\section*{A series end capacitor that centres the coil current}

\textbf{Lecturer:} Take an inductive antenna fed at one end, with its other end connected to ground through a capacitor. We want the capacitance that puts the current maximum at the middle of the conductor, and the ratio of end current to centre current that follows.

\textbf{Student:} The coil is one conductor in series with one capacitor. Why doesn't the same current flow everywhere in it?

\textbf{Lecturer:} Because the model gives the conductor a distributed capacitance to ground, and current leaves through it. These are the premises.
\begin{itemize}
\item The conductor has length $l$. The coordinate $z$ runs along it from the feed, $z=0$, to the far end, $z=l$.
\item It is a uniform line with series inductance $L'$ and shunt capacitance $C'$ to ground, both per unit length. It has no series resistance and no shunt conductance, and no other circuit drives it along its length.
\item All quantities vary as $e^{j\omega t}$, with complex peak amplitudes. $V(z)$ is the voltage to ground, and $I(z)$ is positive towards increasing $z$.
\item An ideal lumped capacitor $C$, with $0<C<\infty$, connects the end $z=l$ to ground.
\end{itemize}
Kirchhoff's laws for an element of length $dz$ give a voltage drop $j\omega L'\,dz\,I$ and a current loss $j\omega C'\,dz\,V$. Define
\begin{equation}
\beta=\omega\sqrt{L'C'},\qquad Z_0=\sqrt{L'/C'} .
\label{eq:def}
\end{equation}
Then $\omega L'=\beta Z_0$ and $\omega C'=\beta/Z_0$, so
\begin{equation}
\frac{dV}{dz}=-j\beta Z_0 I,\qquad \frac{dI}{dz}=-j\frac{\beta}{Z_0}V .
\label{eq:tele}
\end{equation}
We also require $0<\beta l<\pi$, which makes the conductor shorter than half a wavelength on the line.

\textbf{Student:} Where does that last condition enter?

\textbf{Lecturer:} When we locate the maximum. First we need the current. Differentiate the second equation in (\ref{eq:tele}) and insert the first:
\begin{equation}
\frac{d^2I}{dz^2}=-\beta^2 I .
\end{equation}
The termination sits at $z=l$, so I measure phase from there and write the general solution as
\begin{equation}
I(z)=A\cos\beta(l-z)+B\sin\beta(l-z).
\label{eq:general}
\end{equation}
The second equation in (\ref{eq:tele}) says $V=(jZ_0/\beta)\,dI/dz$, hence
\begin{equation}
V(z)=jZ_0\left[A\sin\beta(l-z)-B\cos\beta(l-z)\right].
\label{eq:voltage}
\end{equation}

\textbf{Student:} You have two constants and one capacitor. Is that enough to fix the distribution?

\textbf{Lecturer:} It fixes the shape; the generator fixes the overall amplitude. At the end, $I(l)=A$ and $V(l)=-jZ_0B$. The capacitor demands
\begin{equation}
V(l)=\frac{I(l)}{j\omega C}=-\frac{jA}{\omega C}.
\end{equation}
Equating the two expressions for $V(l)$ gives
\begin{equation}
B=xA,\qquad x=\frac{1}{\omega C Z_0}>0 .
\label{eq:x}
\end{equation}
If $A$ were zero, $B$ would vanish too and the coil would carry no current. An excited coil therefore has $A\neq0$, and
\begin{equation}
\frac{I(z)}{I(l)}=\cos\beta(l-z)+x\sin\beta(l-z).
\label{eq:shape}
\end{equation}

\textbf{Student:} A sum of a cosine and a sine doesn't show me where the maximum is.

\textbf{Lecturer:} Combine them. Since $x$ is positive and finite, there is one angle $\delta$ with
\begin{equation}
\tan\delta=x,\qquad 0<\delta<\frac{\pi}{2}.
\label{eq:delta}
\end{equation}
The addition theorem for the cosine turns (\ref{eq:shape}) into
\begin{equation}
\frac{I(z)}{I(l)}=\frac{\cos\left[\beta(l-z)-\delta\right]}{\cos\delta}.
\label{eq:shifted}
\end{equation}
The capacitor has shifted the standing wave by the phase $\delta$. The magnitude of the current peaks wherever the bracket is an integer multiple of $\pi$.

\textbf{Student:} An integer multiple? Then several values of $C$ might centre a peak.

\textbf{Lecturer:} Here the condition on $\beta l$ enters. A peak at $z=l/2$ requires
\begin{equation}
\frac{\beta l}{2}-\delta=n\pi
\end{equation}
with integer $n$. Both $\beta l/2$ and $\delta$ lie between $0$ and $\pi/2$, so their difference lies strictly between $-\pi/2$ and $\pi/2$. That leaves $n=0$ and $\delta=\beta l/2$. From (\ref{eq:x}) and (\ref{eq:delta}),
\begin{equation}
\boxed{\,C=\frac{1}{\omega Z_0\tan(\beta l/2)}\,}
\label{eq:C}
\end{equation}
This is the one capacitance that centres a peak.

\textbf{Student:} Could there be a second peak elsewhere on the coil, or a section where the current runs backwards?

\textbf{Lecturer:} Put $\delta=\beta l/2$ into (\ref{eq:shifted}) and call the centre current $I_m=I(l)/\cos(\beta l/2)$:
\begin{equation}
I(z)=I_m\cos\left[\beta\left(z-\frac{l}{2}\right)\right].
\label{eq:centred}
\end{equation}
Along the conductor the argument runs from $-\beta l/2$ to $+\beta l/2$, which stays inside $(-\pi/2,\pi/2)$. The cosine is positive there and has a single maximum at zero. All the current is in phase, and it falls off equally towards both ends:
\begin{equation}
\boxed{\,\frac{I(0)}{I_m}=\frac{I(l)}{I_m}=\cos\frac{\beta l}{2}\,}
\label{eq:ratio}
\end{equation}

\textbf{Student:} I'm still uneasy. One end has a generator and the other has a capacitor. How can such a circuit be symmetric?

\textbf{Lecturer:} The current is symmetric, but the voltage is antisymmetric. Differentiating (\ref{eq:centred}) and using $V=(jZ_0/\beta)\,dI/dz$ gives
\begin{equation}
V(z)=-jZ_0I_m\sin\left[\beta\left(z-\frac{l}{2}\right)\right].
\label{eq:Vcentred}
\end{equation}
The voltage vanishes at the centre, and the two ends have equal magnitudes and opposite signs. The impedance seen at the feed is
\begin{equation}
Z_{\mathrm{in}}=\frac{V(0)}{I(0)}=jZ_0\tan\frac{\beta l}{2}=\frac{j}{\omega C}.
\label{eq:Zin}
\end{equation}
The generator sees an inductive reactance equal in magnitude to the reactance of the end capacitor. A second capacitor of the same value $C$, in series with the feed, would cancel it. The generator then sits behind a circuit that is the same at both ends.

\textbf{Student:} Can I check the capacitance against something simpler? For a very short coil, the line should reduce to a lumped inductor.

\textbf{Lecturer:} Let $\beta l\to0$. Then $\tan(\beta l/2)\to\beta l/2$ to leading order, and with $\beta Z_0=\omega L'$,
\begin{equation}
\frac{1}{\omega C}=Z_0\tan\frac{\beta l}{2}\;\to\;\frac{\omega L'l}{2}.
\end{equation}
The capacitor cancels half of the total inductive reactance $\omega L'l$. The remaining half appears at the feed, in agreement with (\ref{eq:Zin}). The midpoint is at zero voltage because the reactance between it and ground, through the far half of the coil, adds up to zero.

\textbf{Student:} Then compare it with the obvious alternative. Why not ground the far end directly and save the capacitor?

\textbf{Lecturer:} A grounded end has $V(l)=0$. Equation (\ref{eq:voltage}) then gives $B=0$, and
\begin{equation}
I(z)=I(l)\cos\beta(l-z).
\label{eq:grounded}
\end{equation}
The maximum sits at the grounded end. For $\beta l<\pi/2$ the current decreases steadily from there to the feed, so the smallest and largest currents have the ratio
\begin{equation}
\frac{I(0)}{I(l)}=\cos\beta l .
\label{eq:gratio}
\end{equation}

\textbf{Student:} And if $\beta l$ is between $\pi/2$ and $\pi$? Your cosine turns negative.

\textbf{Lecturer:} Then (\ref{eq:grounded}) has a zero on the conductor, at a distance $\pi/(2\beta)$ from the grounded end. The smallest current magnitude is zero, and the section nearer the feed carries current of opposite phase. The quantity $\cos\beta l$ is still the ratio of the two end currents, but it's no longer the ratio of the extremes. The centred distribution keeps a nonzero current everywhere up to $\beta l=\pi$, because its phase extends over $\beta l/2$ on each side of the peak. For $\beta l<\pi/2$ the two ratios compare as
\begin{equation}
\cos\frac{\beta l}{2}>\cos\beta l ,
\end{equation}
since the cosine decreases between $0$ and $\pi$.

\textbf{Student:} That beats a grounded end. It doesn't prove that the centred peak beats every other capacitor.

\textbf{Lecturer:} Let $r$ be the smallest current magnitude on the coil divided by the largest, and let $\delta$ vary over $0<\delta<\pi/2$. There are two cases.

First suppose $\delta\le\beta l$, so that the peak lies on the conductor. Its phase distances to the two ends are $\delta$ and $\beta l-\delta$. Their sum is $\beta l$, so the larger one, $m$, is at least $\beta l/2$. If $m<\pi/2$, then
\begin{equation}
r=\cos m\le\cos\frac{\beta l}{2},
\end{equation}
with equality when $\delta=\beta l/2$. If $m\ge\pi/2$, the conductor contains a current zero and $r=0$.

Now suppose $\delta>\beta l$, which requires $\beta l<\pi/2$. The peak of the cosine would lie beyond the feed, so the largest current on the conductor is at the feed and the smallest is at the capacitor. With $a=\delta-\beta l>0$, equation (\ref{eq:shifted}) gives
\begin{equation}
r=\frac{\cos(a+\beta l)}{\cos a}=\cos\beta l-\tan a\,\sin\beta l<\cos\beta l<\cos\frac{\beta l}{2}.
\end{equation}
In both cases the capacitance (\ref{eq:C}) gives the largest $r$.

\textbf{Student:} Does the capacitor also change the voltage that the coil presents to its surroundings?

\textbf{Lecturer:} Compare at equal maximum current $I_m$ and with $\beta l<\pi/2$. From (\ref{eq:Vcentred}), the largest voltage magnitude on the centred coil is $Z_0|I_m|\sin(\beta l/2)$. On the grounded coil, (\ref{eq:voltage}) with $B=0$ gives $Z_0|I_m|\sin\beta l$ at the feed. The double-angle formula yields
\begin{equation}
\frac{|V|_{\max,\,\mathrm{centred}}}{|V|_{\max,\,\mathrm{grounded}}}
=\frac{\sin(\beta l/2)}{\sin\beta l}=\frac{1}{2\cos(\beta l/2)} .
\label{eq:vratio}
\end{equation}
For $\beta l<\pi/2$ the cosine in the denominator exceeds $1/\sqrt2$, so this ratio is below $1/\sqrt2$.

\textbf{Student:} Let's put in a real size: a single-turn antenna with a conductor length of 1 m, driven at 27.12 MHz, with $Z_0=200\,\Omega$. You haven't given me $\beta$.

\textbf{Lecturer:} Those three data don't determine it. We need the phase velocity $v=\omega/\beta$ as well, and I take an assumed value of 0.8 times the speed of light in vacuum. The results belong to this model antenna. The phase length, in radians, is
\begin{equation}
\beta l=\frac{\omega l}{v}=0.710,\qquad \frac{\beta l}{2}=0.355.
\end{equation}
It is below $\pi/2$, so both ratios apply as ratios of extreme currents. The required capacitor has
\begin{equation}
\frac{1}{\omega C}=Z_0\tan\frac{\beta l}{2}=74.2\,\Omega,
\qquad C=79.1\,\mathrm{pF}.
\end{equation}
The current ratios are
\begin{equation}
\cos\frac{\beta l}{2}=0.938\quad\text{(centred)},\qquad
\cos\beta l=0.758\quad\text{(grounded)}.
\end{equation}

\textbf{Student:} I'll check the symmetry from (\ref{eq:shape}), without using the centred formula. At the feed, the cosine term is 0.758 and the capacitor term $x\sin\beta l$ is 0.242. They add up to one, so the feed current equals the end current.

\textbf{Lecturer:} And the drop from the largest to the smallest current is 6.24\,\% with the capacitor, against 24.2\,\% with the grounded end. At equal maximum current, (\ref{eq:vratio}) puts the largest coil voltage at 0.533 times its grounded-end value.

With the capacitor, the current peaks at the centre of the conductor and falls off equally towards both ends, while with the grounded end it rises all the way from the feed to the far end. Both curves show the current along the model antenna at $\beta l=0.710$, each divided by its own maximum, and the capacitor has the centring value of 79.1 pF.

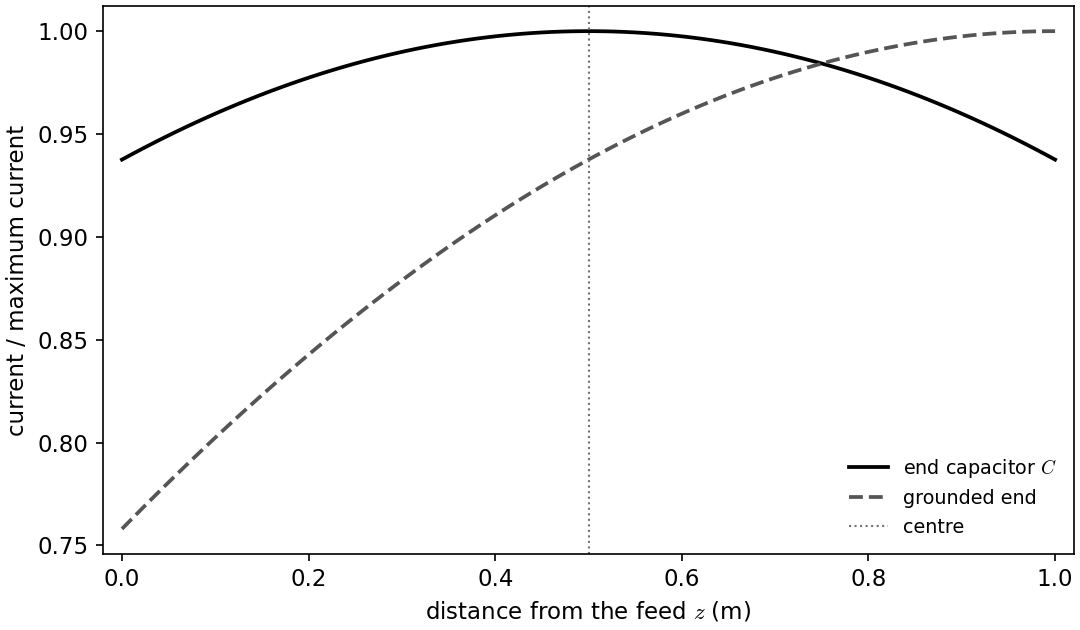

